# One adsorption site as a model for N-atom loss on a glass wall

**Premises.** I consider N atoms striking a model glass wall of a nitrogen plasma reactor, with gas and wall both at 500 K. Its surface parameters are assumed, so the numbers below belong to this model and not to Pyrex.

The wall is divided into equal cells, each with one site that is empty or holds one atom. The site density is $S$ and the incident atom flux is $F$, so each cell is struck at the mean rate

$$k=\frac{F}{S}.$$

Arrivals are independent of each other and of the site's state. Three events change a site:

- An atom striking an empty site sticks with probability $s$.
- An atom striking a filled site picks up the adsorbed atom with probability $r$. The pair leaves as N$_2$ and the site is empty again.
- An adsorbed atom desorbs as an atom with frequency $d$.

All other arrivals are reflected as atoms. Adsorbed atoms do not recombine with each other, and N$_2$ does not react at the wall. I define $g$ as the steady net loss of gas atoms divided by the number of incident atoms.

## Solving the single site

Let $p(t)$ be the probability that the site is filled. It fills at rate $sk$ when empty and empties at rate $rk+d$ when filled:

$$\frac{dp}{dt}=sk(1-p)-(rk+d)p .$$

For a site that is empty at $t=0$, the solution is

$$p(t)=\theta\left(1-e^{-\lambda t}\right),\qquad \lambda=(s+r)k+d,\qquad \theta=\frac{sk}{(s+r)k+d}.$$

Now I count gas atoms. Sticking removes them at rate $sk(1-p)$, pick-up removes the striking atom at rate $rkp$, and desorption returns atoms at rate $dp$. The net loss rate is

$$L=sk(1-p)+rkp-dp=2rkp+\frac{dp}{dt}.$$

The last step inserts the equation for $dp/dt$. In the steady state the derivative vanishes, and division by $k$ gives

$$g=2r\theta=\frac{2rsk}{(s+r)k+d}.$$

The factor 2 counts both atoms of each molecule: one was removed from the gas when it stuck, the other when it struck the filled site. With $k=F/S$, multiplying numerator and denominator by $S$ yields

$$\boxed{g=\frac{2rsF}{(s+r)F+Sd}}$$

A simple case checks the factor. For $r=s=1$ and $d=0$, arrivals alternate between sticking and pick-up. Every atom ends up in a molecule, and the formula gives $g=1$.

## A second count, by cycles

I can get $g$ without the occupation equation. One cycle is an empty period followed by a filled period. Their mean lengths are $1/(sk)$ and $1/(rk+d)$, so the mean number of arrivals per cycle is

$$N_c=\frac1s+\frac{k}{rk+d}.$$

The filled period ends in pick-up, rather than desorption, with probability

$$q=\int_0^\infty rk\,e^{-(rk+d)t}\,dt=\frac{rk}{rk+d}.$$

A cycle therefore turns $2q$ atoms into molecules on average. By the renewal-reward theorem, the long-run loss per arrival is the ratio of the two cycle means:

$$g=\frac{2q}{N_c}=\frac{2rsk}{(s+r)k+d}.$$

This agrees with the first count.

## Numbers for the model wall

For an isotropic Maxwellian gas of atom density $n$ and atomic mass $m$, the one-way flux is

$$F=\frac n4\sqrt{\frac{8k_BT}{\pi m}} .$$

I take $m=$ 14.007 amu and an assumed density $n=$ 10¹⁴ cm$^{-3}$. This gives $F=$ 2.17 × 10¹⁸ cm$^{-2}$ s$^{-1}$. With an assumed site density $S=$ 2 × 10¹⁴ cm$^{-2}$, one site is struck at the rate $k=$ 1.09 × 10⁴ s$^{-1}$.

For desorption I use $d=\nu e^{-E/(k_BT)}$ with an assumed prefactor $\nu=$ 10¹³ s$^{-1}$ and an assumed barrier $E=$ 1.0 eV. The result is $d=$ 833 s$^{-1}$. The assumed probabilities are $s=$ 0.05 and $r=$ 0.005.

The site is then filled for a fraction $\theta=$ 0.380 of the time, and

$$g=2r\theta$$

has the value 0.00380. In the cycle picture there are 32.3 arrivals per cycle, and a filled period ends in pick-up with probability 0.0613. Desorption ends more filled periods than pick-up does, because $d>rk$ here.

## Comparison with many sites

Take a patch with $M$ sites, and let $m_f$ be the mean number of filled ones. Summing the single-site equation over the patch gives

$$\frac{dm_f}{dt}=sk(M-m_f)-(rk+d)m_f .$$

This equation is closed because each event rate is linear in the occupation of one site. Its steady solution is $m_f=M\theta$. The patch receives $Mk$ atoms per unit time and loses $2rkm_f$ of them to molecules, so $M$ cancels from $g$. One site thus gives the same $g$ as the wall with site density $S$.

To test this numerically, I write the generator for the probabilities of the states (empty, filled), with time measured in units of $1/k$:

$$W=\begin{pmatrix}-s & r+d/k\\ s & -r-d/k\end{pmatrix}.$$

Two independent sites have the four-state generator $W\otimes 1+1\otimes W$. I start with empty sites, propagate over 1000 mean arrival intervals with the matrix exponential, and read off $2r$ times the mean filled fraction. Changing $n$ at fixed temperature changes the flux. Here $F$ denotes the flux calculated above:

| Incident flux | Filled fraction | $g$, one site | $g$, two sites | $g$, general formula |
|---|---:|---:|---:|---:|
| $F/10$ | 0.0609 | 6.09 × 10⁻⁴ | 6.09 × 10⁻⁴ | 6.09 × 10⁻⁴ |
| $F$ | 0.380 | 0.00380 | 0.00380 | 0.00380 |
| $10F$ | 0.798 | 0.00798 | 0.00798 | 0.00798 |

The last three columns agree in each row.

## What the flux dependence says

Dividing the general formula by $s+r$ in numerator and denominator gives

$$g=g_\infty\frac{F}{F+F_h},\qquad g_\infty=\frac{2rs}{r+s},\qquad F_h=\frac{Sd}{s+r}.$$

The high-flux limit $g_\infty$ is the harmonic mean of $r$ and $s$, so it lies between them. For this wall it is 0.00909. At $F=F_h$ the loss probability is half of $g_\infty$. The model has $F_h=$ 3.03 × 10¹⁸ cm$^{-2}$ s$^{-1}$, which is above the calculated flux $F$.

For $F\ll F_h$, $g$ tends to $2rsF/(Sd)$, so the atom loss per area, $gF$, is second order in $F$. For $F\gg F_h$, $g$ tends to $g_\infty$ and the loss is first order. The change of order comes from the filled fraction, since $r$ and $s$ are held fixed.

The loss probability rises along the low-flux limit and then bends over towards $g_\infty$; the two limits cross at $F_h$, where $g$ is half of either. The plot shows $g$ against the incident flux $F$ on logarithmic axes, with $s=$ 0.05, $r=$ 0.005, $S=$ 2 × 10¹⁴ cm$^{-2}$ and $d=$ 833 s$^{-1}$ held fixed.

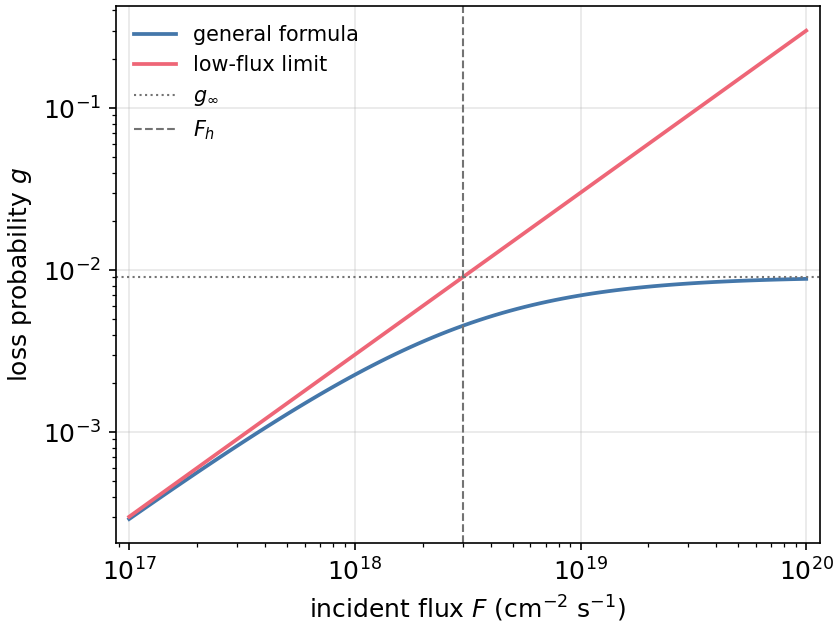

## Loss before the steady state

The single site also separates storage from recombination. Starting from an empty site, the net gas loss per incident atom is

$$\frac{L}{k}=g\left(1-e^{-\lambda t}\right)+s\,e^{-\lambda t}.$$

The first term is recombination and the second is filling of the site. At $t=0$ the loss is $s$, although no molecule has formed yet. The time constant $1/\lambda$ is 0.699 ms in this model. Integrating the filling term times $k$ over all times gives

$$\int_0^\infty sk\,e^{-\lambda t}\,dt=\frac{sk}{\lambda}=\theta,$$

which is the mean number of atoms stored on the site. Once this store is filled, the net loss is the recombination loss, and $L/k$ equals $g$.